\section{Surface stress noise above a random array of misfit dislocations}

Parallel edge misfit lines at random positions, with density $n$ at depth $h$ and an in-plane Burgers vector of magnitude $b$, produce an rms stress fluctuation at the free surface of
\begin{equation}
\sigma_{\rm rms}=\frac{Gb}{1-\nu}\sqrt{\frac{n}{\pi h}} .
\label{eq:result}
\end{equation}
Here $G$ is the shear modulus and $\nu$ is Poisson's ratio. The derivation has two parts: the surface stress of one buried line, and the variance of a random sum of such stresses.

\subsection{Premises and conventions}

\begin{itemize}
\item The layer and its substrate form one uniform, isotropic, linearly elastic half-space $z\ge 0$. The coordinate $z$ is the depth, and the plane $z=0$ is a flat surface free of traction.
\item The misfit lines are straight, infinitely long and parallel to $y$. They lie in the interface plane $z=h$.
\item Each line is a pure edge dislocation with its Burgers vector along $x$. All lines have the same sign unless stated otherwise.
\item The positions $x_j$ form a Poisson process: the numbers of lines in disjoint intervals are independent, and an interval of length $\Delta$ holds $n\Delta$ lines on average.
\item Tensile stress is positive. The sign $b>0$ denotes a line that adds tension to the layer above it, and so relieves a layer under compression.
\end{itemize}

The lines produce plane strain, $\varepsilon_{yy}=0$. The uniform misfit stress of the layer adds a constant to the surface stress and leaves its fluctuation unchanged.

\subsection{One line in an infinite medium}

In plane strain the stresses follow from an Airy function $\varphi(x,z)$,
\begin{equation}
\sigma_{xx}=\frac{\partial^2\varphi}{\partial z^2},\qquad
\sigma_{zz}=\frac{\partial^2\varphi}{\partial x^2},\qquad
\sigma_{xz}=-\frac{\partial^2\varphi}{\partial x\,\partial z}.
\label{eq:airy}
\end{equation}
These stresses satisfy equilibrium identically, and compatibility requires $\nabla^4\varphi=0$. With $Y=z-h$ and $r_1^2=x^2+Y^2$, the edge dislocation at $(0,h)$ has
\begin{equation}
\varphi_1=-D\,Y\ln r_1,\qquad D=\frac{Gb}{2\pi(1-\nu)} .
\label{eq:phi1}
\end{equation}
Differentiation gives
\begin{equation}
\sigma_{xx}=-D\,\frac{Y(3x^2+Y^2)}{r_1^4},\qquad
\sigma_{zz}=D\,\frac{Y(x^2-Y^2)}{r_1^4}.
\label{eq:bulk}
\end{equation}

The prefactor $D$ is fixed by the Burgers vector. Hooke's law in plane strain reads
\begin{equation}
\varepsilon_{xx}=\frac{(1-\nu)\sigma_{xx}-\nu\sigma_{zz}}{2G}.
\label{eq:hooke}
\end{equation}
Along a line of constant $Y\neq 0$, the integral of $\sigma_{xx}$ over all $x$ is $-2\pi D\,\mathrm{sgn}\,Y$, and that of $\sigma_{zz}$ is zero. Hence
\begin{equation}
\int_{-\infty}^{\infty}\varepsilon_{xx}\,dx=-\frac{(1-\nu)\pi D}{G}\,\mathrm{sgn}\,Y=-\frac b2\,\mathrm{sgn}\,Y .
\label{eq:burgers}
\end{equation}
The material above the line is stretched by $b/2$ and the material below is shortened by $b/2$. Close the circuit with two vertical legs of fixed height at $x=\pm L$. The displacement gradients fall off as $1/r_1$, so these legs contribute nothing as $L\to\infty$. The closure failure along $x$ is therefore $b$, with the sign convention stated above.

\subsection{Making the surface free of traction}

The surface is free when $\sigma_{zz}=\sigma_{xz}=0$ at $z=0$. By \eqref{eq:airy}, it is sufficient that
\begin{equation}
\varphi(x,0)=0,\qquad \left.\frac{\partial\varphi}{\partial z}\right|_{z=0}=0
\quad\text{for all }x .
\label{eq:bc}
\end{equation}

First add an image line of opposite sign at $(0,-h)$. With $r_2^2=x^2+(z+h)^2$ its Airy function is $\varphi_2=D(z+h)\ln r_2$. At the surface $r_1=r_2=r_0$ with $r_0^2=x^2+h^2$, and the sum obeys
\begin{equation}
(\varphi_1+\varphi_2)\big|_{z=0}=2Dh\ln r_0,\qquad
\left.\frac{\partial(\varphi_1+\varphi_2)}{\partial z}\right|_{z=0}=0 .
\label{eq:image}
\end{equation}
The second condition of \eqref{eq:bc} is met and the first is not. A further function $\varphi_3$ must cancel the remaining value without adding a slope.

Let $\psi=-2Dh\ln r_2$. This function is harmonic in the solid because its singular point lies at $z=-h$, outside the solid. Take
\begin{equation}
\varphi_3=\psi-z\frac{\partial\psi}{\partial z}.
\label{eq:corr}
\end{equation}
Since $\partial\psi/\partial z$ is harmonic too, its product with $z$ is biharmonic, and so is $\varphi_3$. At $z=0$ the value of $\varphi_3$ is $-2Dh\ln r_0$. Its slope is
\begin{equation}
\frac{\partial\varphi_3}{\partial z}=-z\frac{\partial^2\psi}{\partial z^2},
\end{equation}
which vanishes at $z=0$. The sum of the three functions satisfies both conditions:
\begin{equation}
\varphi=-D(z-h)\ln\frac{r_1}{r_2}+\frac{2Dh\,z(z+h)}{r_2^2}.
\label{eq:phi}
\end{equation}
The added parts $\varphi_2$ and $\varphi_3$ are regular throughout the solid, so they leave the Burgers vector of the real line unchanged. At large distance $\varphi$ stays bounded and approaches a function of direction alone, so the stresses decay as the inverse square of the distance.

\subsection{The surface stress of one line}

The stress needed is $f(x)=\sigma_{xx}(x,0)=\partial^2\varphi/\partial z^2$ at $z=0$. Write $\Lambda=\ln(r_1/r_2)$. At the surface
\begin{equation}
\frac{\partial\Lambda}{\partial z}=-\frac{2h}{x^2+h^2},\qquad
\frac{\partial^2\Lambda}{\partial z^2}=0 .
\end{equation}
The first term of \eqref{eq:phi} contributes
\begin{equation}
-D\left[2\frac{\partial\Lambda}{\partial z}+(z-h)\frac{\partial^2\Lambda}{\partial z^2}\right]_{z=0}
=\frac{4Dh}{x^2+h^2}.
\end{equation}
The second term has the form $z\,g(z)$, whose second derivative at $z=0$ is $2g'(0)$. It contributes
\begin{equation}
4Dh\left[\frac{\partial}{\partial z}\frac{z+h}{r_2^2}\right]_{z=0}
=4Dh\,\frac{x^2-h^2}{(x^2+h^2)^2}.
\end{equation}
The sum is
\begin{equation}
f(x)=\frac{8Dh\,x^2}{(x^2+h^2)^2}
=\frac{4Gb}{\pi(1-\nu)}\,\frac{h\,x^2}{(x^2+h^2)^2}.
\label{eq:f}
\end{equation}
The surface stress vanishes directly above the line. It has two equal maxima at $x=\pm h$, each of height $2D/h$.

\subsection{Mean and variance of the random sum}

By linear superposition, the lines add the surface stress
\begin{equation}
\sigma(x)=\sum_j f(x-x_j).
\end{equation}
Divide the interface into cells of length $\Delta$ centred at $X_i$. The occupation numbers $N_i$ are independent Poisson variables, each with mean $n\Delta$ and variance $n\Delta$. For small $\Delta$ the stress is $\sum_i N_i f(x-X_i)$. Its mean is $\sum_i n\Delta f(x-X_i)$. Because the $N_i$ are independent, its variance is $\sum_i n\Delta f(x-X_i)^2$. As $\Delta\to0$ the sums become integrals, which is Campbell's theorem:
\begin{equation}
\langle\sigma\rangle=n\int_{-\infty}^{\infty}f(x)\,dx,\qquad
\sigma_{\rm rms}^2=n\int_{-\infty}^{\infty}f(x)^2\,dx .
\label{eq:campbell}
\end{equation}
Both integrals converge, because $f$ is bounded and falls off as $1/x^2$.

For the mean, substitute $x=h\tan\theta$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{x^2\,dx}{(x^2+h^2)^2}
=\frac1h\int_{-\pi/2}^{\pi/2}\sin^2\theta\,d\theta=\frac{\pi}{2h}.
\end{equation}
Therefore
\begin{equation}
\langle\sigma\rangle=4\pi Dn=\frac{2G}{1-\nu}\,nb .
\label{eq:mean}
\end{equation}
This is the plane-strain modulus $2G/(1-\nu)$ times the strain $nb$ that the array relieves. It confirms the prefactor of \eqref{eq:f} independently of the image construction. The mean does not depend on depth.

For the variance, the same substitution gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{x^4\,dx}{(x^2+h^2)^4}
=\frac1{h^3}\int_{-\pi/2}^{\pi/2}\sin^4\theta\cos^2\theta\,d\theta .
\end{equation}
Use $\sin^4\theta\cos^2\theta=\tfrac18\sin^2 2\theta\,(1-\cos2\theta)$. The first part integrates to $\pi/16$. The second has the antiderivative $-\tfrac1{48}\sin^3 2\theta$, which vanishes at both limits. Hence
\begin{equation}
\sigma_{\rm rms}^2=n\,(8Dh)^2\,\frac{\pi}{16h^3}
=\frac{4\pi D^2n}{h}
=\frac{G^2b^2}{(1-\nu)^2}\,\frac{n}{\pi h},
\label{eq:variance}
\end{equation}
and the square root is \eqref{eq:result}. Dividing by the mean gives a ratio free of elastic constants,
\begin{equation}
\frac{\sigma_{\rm rms}}{\langle\sigma\rangle}=\frac{1}{2\sqrt{\pi nh}} .
\label{eq:ratio}
\end{equation}

If lines of both signs occur as independent Poisson families with densities $n_+$ and $n_-$, their variances add because $f^2$ is the same for either sign. Equation \eqref{eq:result} then holds with $n=n_++n_-$, while the mean is proportional to $n_+-n_-$.

\subsection{Why the decay is slow}

Define $\hat f(k)=\int f(x)e^{-ikx}dx$. The starting point is the transform
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-ikx}}{x^2+h^2}\,dx=\frac{\pi}{h}e^{-|k|h}.
\end{equation}
Differentiation with respect to $h$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-ikx}}{(x^2+h^2)^2}\,dx=\frac{\pi(1+|k|h)}{2h^3}e^{-|k|h}.
\end{equation}
Writing $x^2=(x^2+h^2)-h^2$ in \eqref{eq:f} and combining the two transforms yields
\begin{equation}
\hat f(k)=4\pi D\,(1-|k|h)\,e^{-|k|h}.
\label{eq:ft}
\end{equation}
By Parseval's theorem, the variance in \eqref{eq:campbell} is the integral of $n\hat f(k)^2$ over $dk/2\pi$. The random array thus has the power spectrum
\begin{equation}
S(k)=n(4\pi D)^2(1-|k|h)^2e^{-2|k|h}.
\label{eq:spectrum}
\end{equation}
As $k\to0$ it tends to a constant that does not depend on $h$. Greater depth narrows the band of wavenumbers in proportion to $1/h$, so the variance falls as $1/h$ and the rms stress as $h^{-1/2}$. At fixed $n$, halving the noise takes four times the depth.

The spectrum also gives the lateral scale. With $u=|k|h$, the total weight is $\int_0^\infty(1-u)^2e^{-2u}du=\tfrac14$. The part with $u>1$ is $e^{-2}\int_0^\infty v^2e^{-2v}dv=\tfrac14e^{-2}$, where $v=u-1$. A fraction $1-e^{-2}$ of the variance, or 86.5\%, therefore lies at wavelengths longer than $2\pi h$.

An evenly spaced array of the same density behaves differently. Its stress has period $1/n$, and its Fourier coefficients are $n\hat f(2\pi mn)$ with integer $m$. The first harmonic has the amplitude
\begin{equation}
A_1=2n\,|\hat f(2\pi n)|=\frac{4Gbn}{1-\nu}\,|1-2\pi nh|\,e^{-2\pi nh}.
\label{eq:periodic}
\end{equation}
The exponential in $nh$ replaces the inverse square root. The slow decay thus comes from the long-wavelength density fluctuations of the random positions.

The surface stress fluctuation, given as $\sigma_{\rm rms}$ for the random array and as the amplitude $A_1$ for the evenly spaced one, is plotted against the depth $h$ for assumed values $G=$ 35~GPa, $\nu=$ 0.35, $b=$ 0.4~nm and $1/n=$ 100~nm. The first harmonic of the even array all but vanishes within a few line spacings, while the noise of the random array keeps a long tail.

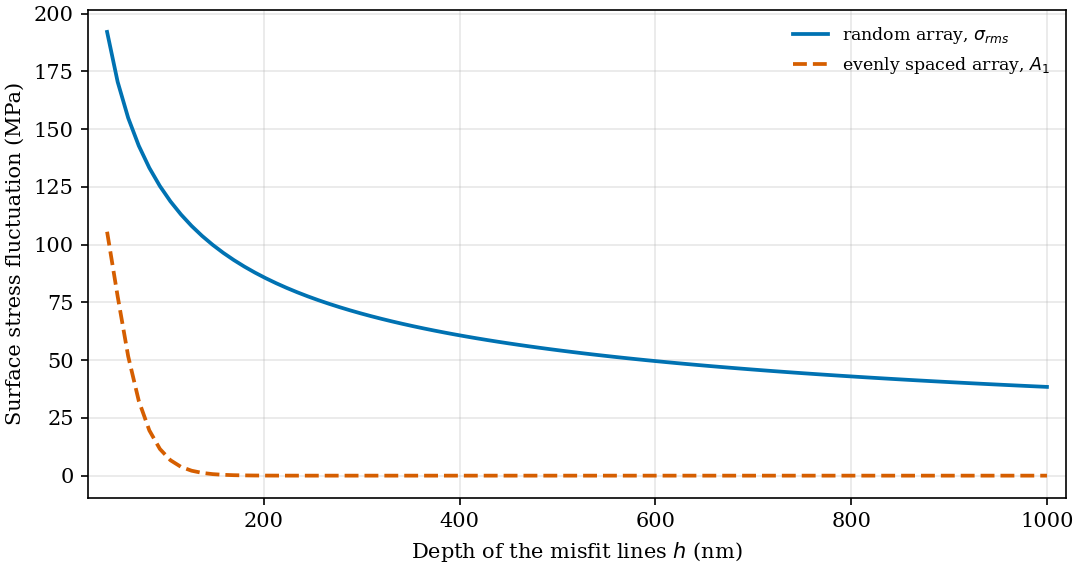

\subsection{How the noise can seed cross-hatch}

Let $\bar\sigma$ be the mean total stress $\sigma_{xx}$ at the surface, misfit stress included, and let $\delta\sigma(x)$ be the fluctuation. At the surface $\sigma_{zz}=0$, so plane strain gives $\delta\sigma_{yy}=\nu\,\delta\sigma$ and $\delta\varepsilon_{xx}=(1-\nu)\delta\sigma/(2G)$. Since $\delta\varepsilon_{yy}=0$, the elastic energy density changes by
\begin{equation}
\delta w=\frac{1-\nu}{2G}\,\bar\sigma\,\delta\sigma+\frac{1-\nu}{4G}\,\delta\sigma^2 .
\label{eq:energy}
\end{equation}
The rms value of the linear term is $\tfrac12|\bar\sigma|\,b\sqrt{n/(\pi h)}$.

Take as further premises a flat starting surface whose chemical potential varies as $\delta\mu=\Omega\,\delta w$, with $\Omega$ the atomic volume, and an atomic surface current $-M\,\partial\mu/\partial x$ with constant $M>0$. Conservation of atoms then changes the surface height $H$, measured outwards from the uniformly growing plane, at the initial rate
\begin{equation}
\frac{\partial H}{\partial t}=\Omega M\frac{\partial^2\mu}{\partial x^2}
=\Omega^2M\,\frac{\partial^2\,\delta w}{\partial x^2}.
\end{equation}
This rate depends on $x$ alone, so the first ridges and troughs run parallel to the misfit lines. A second array along $x$ seeds ridges along $x$ by the same argument. To first order in the fluctuations the two patterns add, and their sum is a cross-hatch.

\subsection{Illustration: an InAsP layer on InP}

Consider a model of an InAsP layer on InP with its misfit lines at a depth of 1000~nm. Layer and substrate share an assumed shear modulus of 35~GPa and an assumed Poisson's ratio of 0.35. The assumed in-plane Burgers vector is 0.4~nm, and the assumed mean line spacing $1/n$ is 100~nm.

\begin{itemize}
\item The relieved strain $nb$ is 0.400\%, and \eqref{eq:mean} gives a mean stress change of 431~MPa.
\item One line produces a peak surface stress $2D/h$ of 6.86~MPa.
\item The random array produces, by \eqref{eq:result}, an rms fluctuation of 38.4~MPa, a fraction 0.0892 of the mean change.
\item The wavelength $2\pi h$ that bounds the long-wave part of the noise is 6.28~$\mu$m.
\item An evenly spaced array of the same density would leave a first harmonic of 2.75 × 10⁻²³~MPa.
\end{itemize}

For these assumed parameters, the surface stress noise of the model layer is $\sigma_{\rm rms}=$ 38.4~MPa.